\section*{Charge sharing by solid angle in a packed junction array}

A particle leaves a compact cluster of electrons in the neutral $p$-type layer of a backside-illuminated silicon pixel array. Light enters through the back face, and the collecting junctions cover the front face. This guide derives the share of the cluster that each junction collects. At each stop marked \textbf{Predict}, write down an answer before reading on.

\subsection*{1. Premises}

Put the collecting plane, which is the edge of the junctions' depletion regions, at $z=0$, with the neutral silicon at $z>0$.
\begin{itemize}
\item The neutral region fills the half-space $z>0$. Section 6 replaces it by a layer of finite thickness.
\item The excess electrons move independently by diffusion, with a constant coefficient $D$. There is no electric field in the neutral region and no recombination.
\item Junction patches cover the whole plane $z=0$ without gaps. An electron that reaches the plane is collected by the patch it reaches.
\item At $t=0$ a number $N$ of electrons is released at the point $(0,0,d)$, with $d>0$.
\end{itemize}
The mean excess density $n(x,y,z,t)$ then obeys
\begin{equation}
\frac{\partial n}{\partial t}=D\nabla^2 n,\qquad n\big|_{z=0}=0,\qquad n\big|_{t=0}=N\,\delta(x)\,\delta(y)\,\delta(z-d).
\label{eq:problem}
\end{equation}
The collected fraction $f_P$ of a patch $P$ is the mean number of electrons it collects over all time, divided by $N$.

\subsection*{2. The density}

\textbf{Predict.} A free point release spreads as a Gaussian. What must be added to it so that the density vanishes on $z=0$ at all times?

A second release of opposite sign at the mirror point $(0,0,-d)$ does this, because every point of the plane is equally far from both sources:
\begin{equation}
n=\frac{N}{(4\pi Dt)^{3/2}}\left[e^{-\left(x^2+y^2+(z-d)^2\right)/4Dt}-e^{-\left(x^2+y^2+(z+d)^2\right)/4Dt}\right].
\label{eq:image}
\end{equation}
Each term solves the diffusion equation, and the mirror source lies outside $z>0$, so the initial condition holds there. Among densities that decay at infinity, the problem \eqref{eq:problem} has one solution, and \eqref{eq:image} is it.

\subsection*{3. Arrivals at one point of the plane}

Electrons reach the plane by moving towards $-z$. The arrival rate per unit area is therefore $j=+D\,\partial n/\partial z$ at $z=0$. Each exponential in \eqref{eq:image} contributes the same amount to this derivative, namely $d/(2Dt)$ times the common exponential. With $R^2=x^2+y^2+d^2$,
\begin{equation}
j(x,y,t)=\frac{N}{(4\pi Dt)^{3/2}}\,\frac{d}{t}\,e^{-R^2/4Dt}.
\label{eq:flux}
\end{equation}

\textbf{Predict.} The rate depends on $D$. Does the number collected over all time depend on it too?

Integrate over time with the substitution $s=R^2/(4Dt)$, for which $t^{-5/2}\,dt=-(4D/R^2)^{3/2}s^{1/2}\,ds$:
\begin{equation}
\int_0^\infty j\,dt
=\frac{Nd}{(4\pi D)^{3/2}}\left(\frac{4D}{R^2}\right)^{3/2}\int_0^\infty s^{1/2}e^{-s}\,ds
=\frac{Nd}{\pi^{3/2}R^3}\cdot\frac{\sqrt{\pi}}{2}
=\frac{N}{2\pi}\,\frac{d}{R^3}.
\label{eq:landing}
\end{equation}
The coefficient $D$ cancels. It sets the time scale of collection and leaves the final sharing unchanged.

\subsection*{4. The solid angle appears}

\textbf{Predict.} What solid angle does an area element $dA$ of the plane subtend at the release point?

The line from the release point to the element has length $R$ and makes an angle $\theta$ with the plane's normal, where $\cos\theta=d/R$. Hence
\begin{equation}
d\Omega=\frac{\cos\theta\,dA}{R^2}=\frac{d}{R^3}\,dA .
\label{eq:omega}
\end{equation}
This is the geometrical factor in \eqref{eq:landing}. The rate \eqref{eq:flux} is positive, so the integrals over time and area may be taken in either order. Integrating \eqref{eq:landing} over the patch and dividing by $N$ gives the law
\begin{equation}
\boxed{\,f_P=\frac{\Omega_P}{2\pi}\,}
\label{eq:law}
\end{equation}
where $\Omega_P$ is the solid angle of $P$ seen from the release point.

The whole plane subtends $2\pi$, so the fractions of all patches add up to 1. For a track that releases $\lambda(\ell)$ electrons per unit length, the independence of the electrons gives the number collected by $P$ as $\int\lambda(\ell)\,\Omega_P(\ell)\,d\ell/(2\pi)$.

\subsection*{5. Square pixels}

Take first a rectangle with sides $a$ and $b$, one corner of which lies directly in front of the release point. Its solid angle $A(a,b)$ follows from \eqref{eq:omega}. The integral over $y$ gives
\begin{equation}
\int_0^b\frac{d\;dy}{(x^2+y^2+d^2)^{3/2}}=\frac{d\,b}{(x^2+d^2)\sqrt{x^2+b^2+d^2}},
\end{equation}
and the integral over $x$ gives
\begin{equation}
A(a,b)=\int_0^a\frac{d\,b\;dx}{(x^2+d^2)\sqrt{x^2+b^2+d^2}}=\arctan\frac{ab}{d\sqrt{a^2+b^2+d^2}} .
\label{eq:corner}
\end{equation}
To confirm the last step, differentiate the arctangent with respect to $a$ and use $d^2(a^2+b^2+d^2)+a^2b^2=(a^2+d^2)(b^2+d^2)$. The integrand returns, and both sides vanish at $a=0$.

Let the pixels be squares of side $p=2h$, with the release point behind the centre of one of them. Adding and subtracting corner rectangles gives the fractions for the central pixel, for one neighbour that shares an edge with it, and for one neighbour that shares a corner:
\begin{align}
f_0&=\frac{4A(h,h)}{2\pi},\label{eq:f0}\\
f_1&=\frac{2\left[A(3h,h)-A(h,h)\right]}{2\pi},\label{eq:f1}\\
f_2&=\frac{A(3h,3h)-2A(3h,h)+A(h,h)}{2\pi}.\label{eq:f2}
\end{align}

\textbf{Predict.} Without using the arctangent, find $f_0$ for $d=h$.

The central pixel is then one face of a cube centred on the release point. The six faces share $4\pi$ equally, so $\Omega=2\pi/3$ and $f_0=1/3$. Equation \eqref{eq:f0} agrees, since $A(h,h)=\arctan(1/\sqrt3)=\pi/6$.

\subsection*{6. How deep is deep?}

Let the neutral region now end at a back face $z=H>d$, which may reflect electrons or remove them. Until an electron first reaches $z=H$, it moves as it would in the half-space. The two problems can therefore differ only through the fraction $q$ of electrons that reach $z=H$ before $z=0$.

\textbf{Predict.} How does $q$ depend on $d$ and $H$?

To count these electrons, let both planes absorb. Let $\nu(z,t)$ be the density integrated over $x$ and $y$. It obeys $\partial\nu/\partial t=D\,\partial^2\nu/\partial z^2$ and vanishes at $z=0$ and $z=H$. Its first moment changes at the rate
\begin{equation}
\frac{d}{dt}\int_0^H z\,\nu\,dz
=D\left[z\frac{\partial\nu}{\partial z}-\nu\right]_0^H
=DH\left.\frac{\partial\nu}{\partial z}\right|_{z=H}
=-H\,J_H ,
\end{equation}
where $J_H=-D\,\partial\nu/\partial z|_{z=H}$ is the arrival rate at the back plane. The moment starts at $Nd$. It ends at zero, because every mode $\sin(k\pi z/H)$ decays as $e^{-D(k\pi/H)^2t}$. Integration over all time gives $Nd=H\,qN$, so $q=d/H$.

In each problem, the electrons counted by $q$ add between 0 and $q$ to the fraction of a patch, and the remaining electrons add equal amounts. Hence, for every patch,
\begin{equation}
\left|f_P^{\text{layer}}-\frac{\Omega_P}{2\pi}\right|\le\frac{d}{H}.
\label{eq:bound}
\end{equation}
The solid-angle law is thus the limit $d/H\to0$ at fixed $d$ and fixed patch.

\subsection*{7. Numerical illustration}

Consider a model silicon pixel array that continues laterally without end and satisfies the premises above. The pixel side is $p=10$~$\mu$m and the neutral layer is $H=500$~$\mu$m thick. A track leaves $N=20000$ electrons at $d=8$~$\mu$m from the collecting plane, behind the centre of a pixel.

\textbf{Predict.} Which collects more: the central pixel, or its four edge neighbours together?

Equations \eqref{eq:f0}--\eqref{eq:f2} give the half-space values:
\begin{center}
\begin{tabular}{lcc}
Pixels & Fraction & Mean number of electrons\\ \hline
Central pixel & 0.181 & 3625\\
One edge neighbour & 0.064 & 1285\\
One corner neighbour & 0.032 & 649\\
All pixels outside this block of nine & 0.432 & 8638
\end{tabular}
\end{center}

The four edge neighbours together collect the fraction 0.257, which exceeds that of the central pixel. By \eqref{eq:bound}, the finite layer changes the fraction of any patch, or of any group of pixels taken as one patch, by at most $d/H=0.016$. The gap between the two fractions is larger than twice this bound, so the four edge neighbours also collect more than the central pixel in the finite layer.

The comparison of the central pixel with its four edge neighbours is extended here to other release depths $d$, using the half-space fractions at fixed pixel side $p=10$ $\mu$m. The central pixel collects more from shallow releases, and the two curves cross at $d\approx5.9$ $\mu$m. The example, marked by the vertical line at $d=8$ $\mu$m, lies on the deeper side, where the four edge neighbours together collect more.

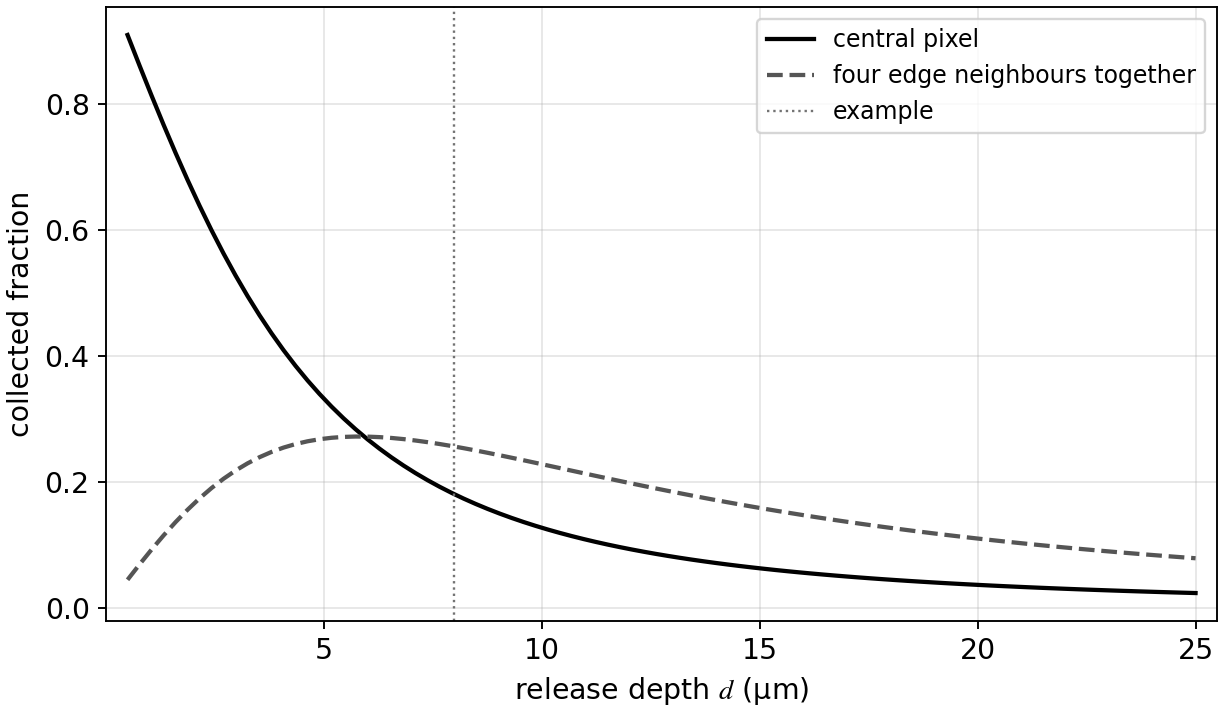

